Dear Marta,

A gap reading on an ordered (In,Ga)As film can be turned into a degree of order once we know how the gap depends on that order. The problems below derive the dependence from pair correlations and then apply it to a model film on InP.

Conventions. The film is InₓGa₁₋ₓAs, with x the In fraction on the cation sites. In the ordered compound, of composition X = 1/2, successive cation planes along one ⟨111⟩ direction hold In and Ga in turn. Call the In planes α and the Ga planes β; each set contains half of the N cation sites. The sign ηᵢ is +1 on α and −1 on β, so Σᵢ ηᵢ = 0. The occupation nᵢ is 1 for In and 0 for Ga. The order parameter is S = p(α) − p(β), where p is the probability of finding In on a site of the named set, and α is the set richer in In, so S ≥ 0. The crystal is periodic, and surfaces are left out.

PROBLEM 1. How much order does a composition allow?

Express the two occupation probabilities through x and S, and find the largest S at a given x. Evaluate it for x = 0.53.

Solution. The two sets are equally large, so the mean occupation is x = [p(α) + p(β)]/2. Together with S = p(α) − p(β) this gives

p(α) = x + S/2,  p(β) = x − S/2,

or, for any site, pᵢ = x + Sηᵢ/2.

Probabilities lie between 0 and 1. The condition p(α) ≤ 1 requires S ≤ 2 − 2x, and p(β) ≥ 0 requires S ≤ 2x. The other two bounds follow from S ≥ 0 and 0 ≤ x ≤ 1. Hence

S ≤ min(2x, 2 − 2x).

For x = 0.53 the limit is S = 0.940. There the α planes are full of In, and the surplus In occupies a fraction 0.060 of the β sites. Complete order, S = 1, requires x = 1/2.

PROBLEM 2. What does order do to a pair?

Let the occupations of different sites be statistically independent once the plane type of each site is known. Find the probability that two different sites i and j both hold In.

Solution. Independence means ⟨nᵢnⱼ⟩ = pᵢpⱼ. Multiplying out,

⟨nᵢnⱼ⟩ = x² + (xS/2)(ηᵢ + ηⱼ) + (S²/4)ηᵢηⱼ.

For one site on α and one on β the linear term cancels, leaving x² − S²/4. For two sites on α the result is x² + xS + S²/4, and for two on β it is x² − xS + S²/4. The mean of these last two is x² + S²/4. Order thus removes In pairs that join unlike planes and adds the same amount, on average, to pairs within like planes.

A term linear in S is still present for an individual like pair. The next problem shows why it disappears from a property of the whole crystal.

PROBLEM 3. From pairs to a property

Let a property per site, such as the gap assigned to the crystal, be given for each arrangement of atoms by

P = a + (b/N) Σᵢ nᵢ + (1/N) Σ Vᵢⱼnᵢnⱼ,

where the last sum runs once over each pair. The coefficients a, b and Vᵢⱼ depend neither on x nor on S, and Vᵢⱼ depends on the separation vector of the two sites alone. Find the average P(x,S).

Solution. Every cation site sees the same surroundings of coefficients, so v = Σⱼ Vᵢⱼ, taken over j ≠ i, has one value for all i. Insert the pair probability of Problem 2 and treat the powers of S in turn.

Power zero: the pair sum contains Nv/2 in total, so

P(x,0) = a + bx + (v/2)x².

Power one: Σᵢ pᵢ = Nx contributes nothing that depends on S. The pairs contribute

(xS/2N) Σ Vᵢⱼ(ηᵢ + ηⱼ) = (xSv/2N) Σᵢ ηᵢ = 0.

Power two: what remains is S²D, with

D = (1/4N) Σ Vᵢⱼηᵢηⱼ.

This D does not contain x. It can therefore be read off at the composition where complete order is possible. Setting x = X = 1/2 and S = 1 gives D = P(X,1) − P(X,0), and so

P(x,S) = P(x,0) + S²[P(X,1) − P(X,0)].

Note the two compositions. The random reference P(x,0) belongs to the film you grew, while the bracket compares ordered and random material at X = 1/2. The allowed range of S is that of Problem 1.

The restriction to pairs matters for the bracket. Suppose P also contained a term in nᵢnⱼnₖ, with two of the sites on one type of plane and the third on the other. Averaged over the triplet and its copy with α and β exchanged, the probability of three In atoms is

[p(α)²p(β) + p(β)²p(α)]/2 = x³ − xS²/4.

This is still quadratic in S, but its coefficient is proportional to x. The contribution of such a triplet to the bracket at X would have to be multiplied by 2x before use at composition x. With pairs alone no such factor arises.

PROBLEM 4. Can D be obtained from the bowing of the random alloy?

Keep the pair coefficients V₁ for nearest and V₂ for second-nearest cations, equal within each shell, and set the others to zero. Compare D with the bowing coefficient B, defined by

P(x,0) = (1 − x)P(0,0) + xP(1,0) − Bx(1 − x).

Solution. Inserting P(x,0) from Problem 3 gives B = v/2. The cations form a face-centred cubic lattice with cube edge a₀. Each has 12 nearest neighbours, at separations of type (½,½,0)a₀ with all signs and permutations, and 6 second neighbours, of type (1,0,0)a₀. Thus v = 12V₁ + 6V₂ and

B = 6V₁ + 3V₂.

For D we need the plane type of each neighbour. Stepping by a separation r moves m = (r₁ + r₂ + r₃)/a₀ planes along [111], so ηᵢηⱼ = (−1)ᵐ. Among the nearest neighbours, six have m = 0 and six have m = ±1, and their signs add to zero. All six second neighbours have m = ±1, and their signs add to −6. The pair sum counts each pair once, which supplies a factor 1/2:

D = (1/4)(1/2)(−6V₂) = −(3/4)V₂.

A direct count confirms this. In the complete compound an In atom has six In atoms among its nearest neighbours and none among its second neighbours. Half the sites hold In, so the pair part of P(X,1) is (1/2)(1/2)(6V₁) = (3/2)V₁. In the random alloy at X it is (v/2)/4 = (3/2)V₁ + (3/4)V₂. The difference is −(3/4)V₂.

The nearest-neighbour coefficient enters B and drops out of D. Knowing B alone therefore does not fix D, not even its sign. The gap difference between ordered and random material is a separate input.

PROBLEM 5. What does the superstructure reflection measure?

Let the atoms sit on ideal lattice sites and scatter kinematically, with amplitudes f(In), f(Ga) and f(As). Find the Bragg intensity at the superstructure wavevector Q = (π/a₀)(1,1,1), and relate it to the change of P.

Solution. At this wavevector exp(iQ·rᵢ) = ηᵢ on the cation sites. The Bragg amplitude follows from the mean occupations. Per cation site it is

A = (1/N) Σᵢ ηᵢ{f(Ga) + [f(In) − f(Ga)]pᵢ}.

The constant parts vanish because Σᵢ ηᵢ = 0. The As atoms are displaced from the cations by one fixed vector, which multiplies their sum by a common phase; that sum vanishes too. With pᵢ = x + Sηᵢ/2 and ηᵢ² = 1,

A = [f(In) − f(Ga)]S/2,

and the intensity is proportional to |f(In) − f(Ga)|²S²/4.

The intensity and the shift P(x,S) − P(x,0) are thus both proportional to S². For films with equal scattering volume, geometry and orientation of the ordered planes, a plot of gap shift against superstructure intensity is a straight line through the origin. You can test the quadratic law in this way without first calibrating S.

PROBLEM 6. The gap of an ordered film on InP

Consider a model film with x = 0.53, held coherently on InP at 300 K. The coefficients of Problem 3 refer to this coherent state. The gap of the random film at this composition is assumed to be 0.75 eV, and the gap difference D between the ordered and the random material at X is assumed to be −0.3 eV. A gap of 0.70 eV is read. Find S, the largest lowering that order can produce, and the change in the band-edge steps at the InP interface. Then predict the gap of a second film of the same composition whose superstructure intensity is 0.5 times that of the first.

Solution. With P taken as the gap E, the result of Problem 3 gives

S = √{[E(x,S) − E(x,0)]/D}.

The shift is −50 meV, and hence S = 0.408. This lies below the limit S = 0.940 of Problem 1, so the reading is compatible with the composition. At the limit the shift would be −265 meV and the gap 0.485 eV. The vacuum wavelength hc/E of a photon at the gap energy moves from 1653 nm in the random film to 1771 nm in the film you read.

For the interface, count the conduction-band step as the InP edge minus the film edge, and the valence-band step as the film edge minus the InP edge. Their sum is the gap of InP minus that of the film. With the InP gap of 1.35 eV at 300 K (compiled value, Wing 2021), the sum is 0.600 eV for the random film and 0.650 eV for the ordered one. Order enlarges the sum by the amount by which it lowers the film gap. How the increase is shared between the two steps does not follow from the gap alone.

For the second film, Problem 5 gives a shift multiplied by the intensity ratio. The predicted gap is 0.725 eV, and the order parameter is S = 0.289.

PROBLEM 7. How far does a composition error spoil the answer?

Near x = 0.53, let the gap of the random coherent film change linearly with In fraction, with an assumed slope g = −1 eV per unit of x. The In fraction is in truth higher than recorded by δ = 0.01. Correct the value of S found in Problem 6. Then find the order you would wrongly assign to a random film with the same composition error.

Solution. The random reference at the true composition is E(x,0) + gδ. The corrected order parameter is therefore

S′ = √{[E − E(x,0) − gδ]/D},

where E is the gap read. This gives S′ = 0.365 in place of 0.408. For small δ, differentiation yields

dS/dx = −g/(2DS),

which corresponds to a change of −0.0408 for the given δ. The factor 1/S makes weak order more sensitive to composition than strong order.

A random film with the same error has the gap E(x,0) + gδ. Evaluated with the recorded composition, it appears to have

S = √(gδ/D) = 0.183.

This false order is larger than the correction to the ordered film, because a small shift enters S through its square root. In this model, a film whose gap gives an S at or below this value cannot be told from a random one if the In fraction is uncertain by δ. The superstructure reflection decides the matter: by Problem 5 its Bragg intensity vanishes at S = 0, whatever the composition.

A random film is assigned too much order by a wider margin than the ordered film of Problem 6 at every δ > 0 plotted. The margin, assigned minus true S, is drawn against δ for a recorded x = 0.53, with E(x,0) = 0.75 eV, D = −0.3 eV and g = −1 eV held fixed, and a gap of 0.70 eV for the ordered film. For the random film it rises steeply from δ = 0 and then flattens, while for the ordered film it grows almost in proportion to δ.

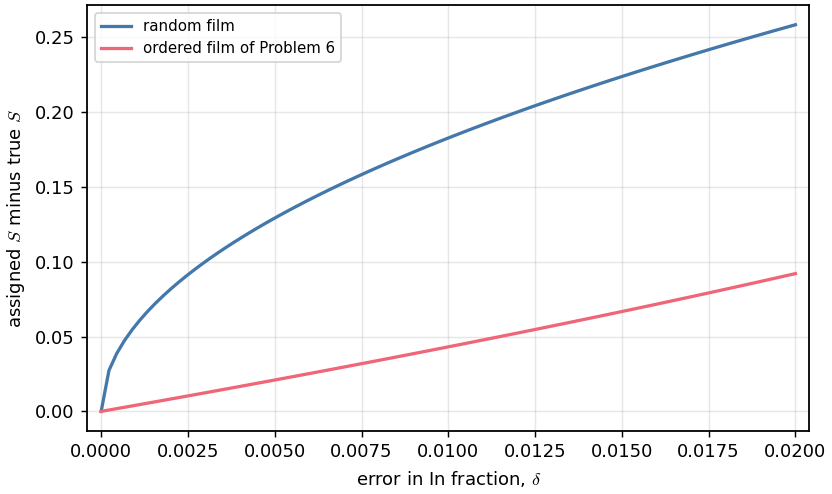

Yours,
Henrik